# Logarithmic leakage law for dislocation pipe diffusion

**Result.** A dopant enters an isolated dislocation pipe at $y=0$, runs along it and leaks radially into the crystal. Its concentration in the pipe is

$$C(y,t)=C_0\,e^{-y/L},\qquad L^2=\frac{s\,a^2D_p}{2D}\,\ln\frac{R}{a},\qquad R=2\sqrt{Dt}\;e^{-\gamma/2},$$

where $\gamma$ = 0.57722 is Euler's constant. The law is the leading form for $\ln(R/a)\gg1$ at fixed $y/L$, under the premises below.

**Premises and symbols.**

- The pipe is a straight cylinder of radius $a$ along $y\ge0$. It has diffusivity $D_p$, and the surrounding crystal has diffusivity $D$. Both are constant.
- $C(y,t)$ is the concentration in the pipe, uniform over its cross-section. $c(r,y,t)$ is the concentration in the crystal at distance $r\ge a$ from the axis. Both are averages over many equivalent pipes.
- The enrichment $s$ is constant, and local equilibrium holds at the wall: $C(y,t)=s\,c(a,y,t)$.
- Pipe and crystal start empty. For $t>0$ the mouth is held at $C(0,t)=C_0$.
- The crystal extends without bound in $r$ and holds no other pipe. Diffusion parallel to $y$ in the crystal is dropped, so the crystal receives dopant through the pipe wall alone.
- Storage in the pipe is small beside leakage: $L^2\ll D_pt$. The dropped axial term is small if $Dt\ll L^2$.

The proof is a chain of four problems. A fifth applies the law.

## Problem 1. Leakage through a logarithmic field

The wall is held at concentration $c_a$, and the concentration vanishes at an outer radius $R$. Find the steady radial field and the leakage $\Phi$, the number of atoms lost per unit time and unit length of pipe.

**Answer.**

$$c(r)=c_a\frac{\ln(R/r)}{\ln(R/a)},\qquad \Phi=\frac{2\pi D\,c_a}{\ln(R/a)} .$$

**Proof.** Steady radial diffusion obeys $\frac{d}{dr}\left(r\frac{dc}{dr}\right)=0$, so $c=A+B\ln r$. The conditions $c(a)=c_a$ and $c(R)=0$ fix $A$ and $B$ and give the stated field. The leakage is

$$\Phi=-2\pi a D\left.\frac{dc}{dr}\right|_{a}=2\pi aD\,\frac{c_a}{a\ln(R/a)},$$

which is the stated value. The radius $R$ is still free; Problem 3 determines it.

## Problem 2. The decay length

Insert this leakage into the balance of the pipe, without storage, and find $C(y)$.

**Answer.** $C=C_0e^{-y/L}$ with $L^2=s\,a^2D_p\ln(R/a)/(2D)$.

**Proof.** Conservation in a slice of the pipe reads

$$\pi a^2\frac{\partial C}{\partial t}=\pi a^2D_p\frac{\partial^2C}{\partial y^2}-\Phi .$$

The wall concentration is $c_a=C/s$. With the storage term on the left dropped,

$$\frac{d^2C}{dy^2}=\frac{2D}{s\,a^2D_p\ln(R/a)}\,C=\frac{C}{L^2}.$$

The solution that stays bounded as $y\to\infty$ and equals $C_0$ at the mouth is $C_0e^{-y/L}$.

The total leakage confirms the balance:

$$\int_0^\infty\frac{2\pi D\,C}{s\ln(R/a)}\,dy=\frac{2\pi D\,C_0L}{s\ln(R/a)}=\frac{\pi a^2D_pC_0}{L}.$$

The right-hand side is the flow into the mouth, $-\pi a^2D_p\,dC/dy$ at $y=0$.

## Problem 3. The outer radius

The crystal has no sink at a finite radius. Let the wall be held at $c_a$ from $t=0$ on, and find the $R$ that makes the leakage of Problem 1 correct at long times.

**Answer.** $R=2\sqrt{Dt}\,e^{-\gamma/2}$. With $\Lambda=\ln(R/a)$,

$$\Phi=\frac{2\pi Dc_a}{\Lambda}\left[1-\frac{\pi^2}{24\Lambda^2}+O(\Lambda^{-3})\right].$$

**Proof.** Let $\tau=Dt/a^2$, and define the Laplace transform by $\hat f(\sigma)=\int_0^\infty e^{-\sigma\tau}f(\tau)\,d\tau$. The radial diffusion equation with an empty start has the decaying solution

$$\hat c=\frac{c_a}{\sigma}\,\frac{K_0(\sqrt\sigma\,r/a)}{K_0(\sqrt\sigma)},\qquad
\hat\Phi=\frac{2\pi Dc_a}{\sigma}\,\frac{\sqrt\sigma\,K_1(\sqrt\sigma)}{K_0(\sqrt\sigma)},$$

where $K_0$ and $K_1$ are modified Bessel functions. Long times correspond to small $\sigma$, where $\sqrt\sigma K_1(\sqrt\sigma)\to1$ and

$$K_0(\sqrt\sigma)\to\tfrac12x+\ln2-\gamma,\qquad x=\ln(1/\sigma).$$

The transform thus has the form $G(x)/\sigma$ with a slowly varying $G$. To invert it, start from the pair $\sigma^{-1-\varepsilon}\leftrightarrow\tau^{\varepsilon}/\Gamma(1+\varepsilon)$. Set $\ell=\ln\tau+\gamma$ at the time of interest. Then

$$\frac{e^{\varepsilon(x-\ell)}}{\sigma}\;\leftrightarrow\;\frac{e^{-\gamma\varepsilon}}{\Gamma(1+\varepsilon)}=1-\frac{\pi^2}{12}\varepsilon^2+O(\varepsilon^3).$$

Comparing powers of $\varepsilon$ shows that $(x-\ell)/\sigma$ inverts to zero and $(x-\ell)^2/\sigma$ to $-\pi^2/6$. A Taylor expansion of $G$ about $\ell$ therefore gives the asymptotic rule

$$\frac{G(x)}{\sigma}\;\leftrightarrow\;G(\ell)-\frac{\pi^2}{12}G''(\ell)+\dots$$

The missing linear term fixes the constant in $R$. At $x=\ell$,

$$\tfrac12(\ln\tau+\gamma)+\ln2-\gamma=\ln\!\left(2\sqrt\tau\,e^{-\gamma/2}\right)=\ln\frac Ra=\Lambda .$$

For $G=1/\Lambda$ and $d\Lambda/dx=\frac12$, the second derivative is $G''=1/(2\Lambda^3)$. This yields the bracket in the answer.

**Numerical check.** Collapse the inversion contour onto the negative $\sigma$ axis and use the Wronskian $J_1Y_0-J_0Y_1=2/(\pi u)$. The result is the integral

$$\frac{\Phi}{2\pi Dc_a}=\frac4{\pi^2}\int_0^\infty\frac{e^{-\tau u^2}}{J_0^2(u)+Y_0^2(u)}\,\frac{du}{u}.$$

At $\tau$ = 10⁶ it equals 0.1356. The leading form $1/\Lambda$ gives 0.1368, and the form with the correction gives 0.1357.

## Problem 4. A wall concentration that changes with time

In the pipe the wall concentration at a given depth rises with time, whereas Problem 3 held it fixed. Show that the same $R$ applies, and find the first correction to the profile.

**Answer.** With $\eta=y/L$ and $\Lambda=\ln(R/a)$,

$$\frac{C}{C_0}=e^{-\eta}\left[1+\frac{\pi^2\,\eta(3-\eta)}{192\,\Lambda^2}+O(\Lambda^{-3})\right].$$

**Proof.** The transform of the wall flux holds for any history of the wall concentration once $c_a/\sigma$ is replaced by $\hat C/s$. The pipe balance, storage included, becomes $\hat C''=\lambda^2\hat C$ with

$$\lambda^2=\frac{D\sigma}{a^2D_p}+\frac{2D}{s\,a^2D_p}\,\frac{\sqrt\sigma K_1(\sqrt\sigma)}{K_0(\sqrt\sigma)},\qquad \hat C=\frac{C_0}{\sigma}e^{-\lambda y}.$$

Drop the storage term and use the small-$\sigma$ forms. Then $\lambda^2=2D/\left[s\,a^2D_p\left(\frac12x+\ln2-\gamma\right)\right]$, so $\hat C$ again has the form $G(x)/\sigma$. The rule of Problem 3 evaluates $G$ at $x=\ell$, where $\lambda=1/L$ with the same $R$. This proves the leakage law.

For the correction, write $G=C_0\exp(-k\Lambda^{-1/2})$ with $k$ independent of $x$, so that $\eta=k\Lambda^{-1/2}$. Two derivatives with $d\Lambda/dx=\frac12$ give $G''=G\,(\eta^2-3\eta)/(16\Lambda^2)$. Multiplication by $-\pi^2/12$ gives the stated term.

**Size of the dropped terms.** At the representative value $\sigma=e^{-\gamma}/\tau$, which is $x=\ell$:

- Pipe storage relative to leakage is $e^{-\gamma}L^2/(D_pt)$.
- In the crystal, the axial term $D\lambda^2\hat c$ relative to the kept term $(D\sigma/a^2)\,\hat c$ is $e^{\gamma}Dt/L^2$.

## Problem 5. Boron along a threading dislocation in silicon

Model the threading arm of a misfit dislocation as a straight pipe normal to a silicon surface, with boron supplied at its mouth. The crystal around it has a uniform donor concentration $N_d$. Find the decay length, the depth at which boron at the pipe wall equals $N_d$, and the effect of a fourfold anneal time.

| Quantity | Value | Status |
|---|---|---|
| Anneal time $t$ | 3600 s | given |
| Donor concentration $N_d$ | 10¹⁶ cm⁻³ | given |
| Boron in the pipe at the mouth $C_0$ | 10¹⁹ cm⁻³ | assumed |
| Crystal diffusivity $D$ | 10⁻¹⁴ cm²/s | assumed |
| Pipe diffusivity $D_p$ | 10⁻⁹ cm²/s | assumed |
| Pipe radius $a$ | 0.5 nm | assumed |
| Enrichment $s$ | 10 | assumed |

**Answer.** In this model $L$ = 806 nm, and the wall concentration equals $N_d$ at a depth of 3710 nm. A fourfold time multiplies $L$ by 1.06. These values belong to the model with its assumed parameters.

**Solution.**

1. *Outer radius.* The crystal diffusion length is $\sqrt{Dt}$ = 60 nm. Hence $R$ = 89.9 nm and $\ln(R/a)$ = 5.19.

2. *Decay length.* The law gives

$$L=a\sqrt{\frac{s\,D_p}{2D}\ln\frac Ra},$$

   which is 806 nm, or 13.4 times $\sqrt{Dt}$.

3. *Premises.* Pipe storage relative to leakage is 0.0010, and the dropped axial term relative to the kept one is 0.0099. Both ratios are small, as the law requires.

4. *Compensation depth.* The wall concentration is $C/s$. Setting it equal to $N_d$ gives

$$y_d=L\ln\frac{C_0}{s\,N_d},$$

   which is 3710 nm. The correction term of Problem 4 at this depth is −0.014.

5. *Longer anneal.* A fourfold time doubles $R$ and adds $\ln2$ to the logarithm:

$$\frac{L(4t)}{L(t)}=\sqrt{1+\frac{\ln2}{\ln(R/a)}} .$$

   This ratio is 1.06, while $\sqrt{Dt}$ doubles.

The plot below shows both lengths against the anneal time, with $D$ = 10⁻¹⁴ cm²/s, $D_p$ = 10⁻⁹ cm²/s, $a$ = 0.5 nm and $s$ = 10 held fixed. The decay length $L$ rises only slowly, through the logarithm, while $\sqrt{Dt}$ climbs steeply but stays below $L$ over the whole range.

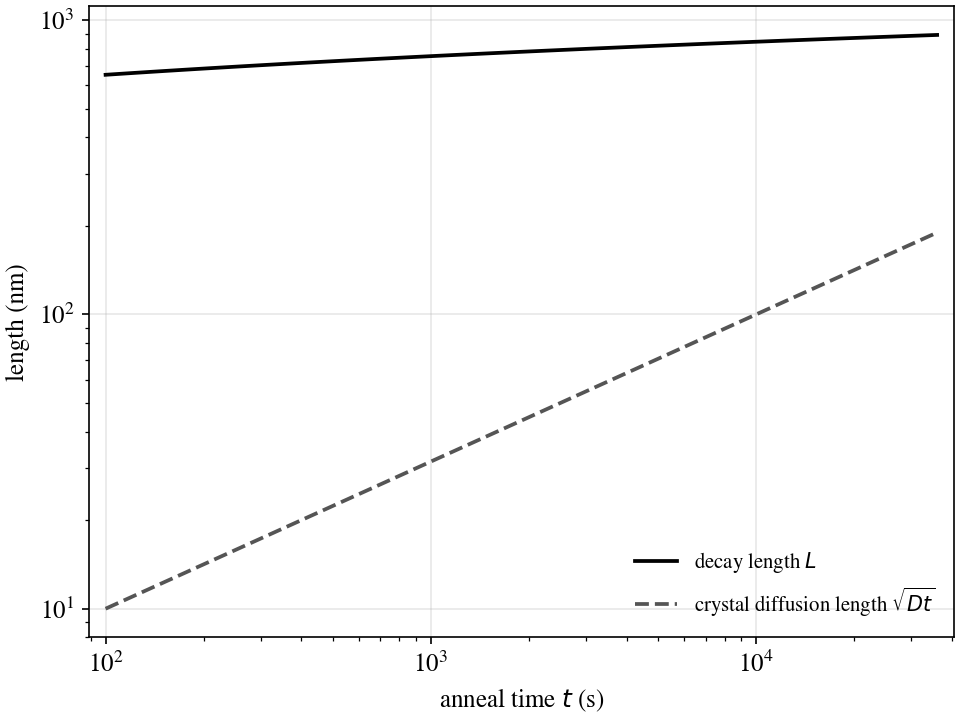

6. *Check of the profile.* A six-term Gaver–Stehfest inversion of the transform in Problem 4, with storage and the full Bessel functions kept, gives $C/C_0$ = 0.3694 at $y=L$. The leakage law gives $e^{-1}$ = 0.3679, and the corrected profile gives 0.3693.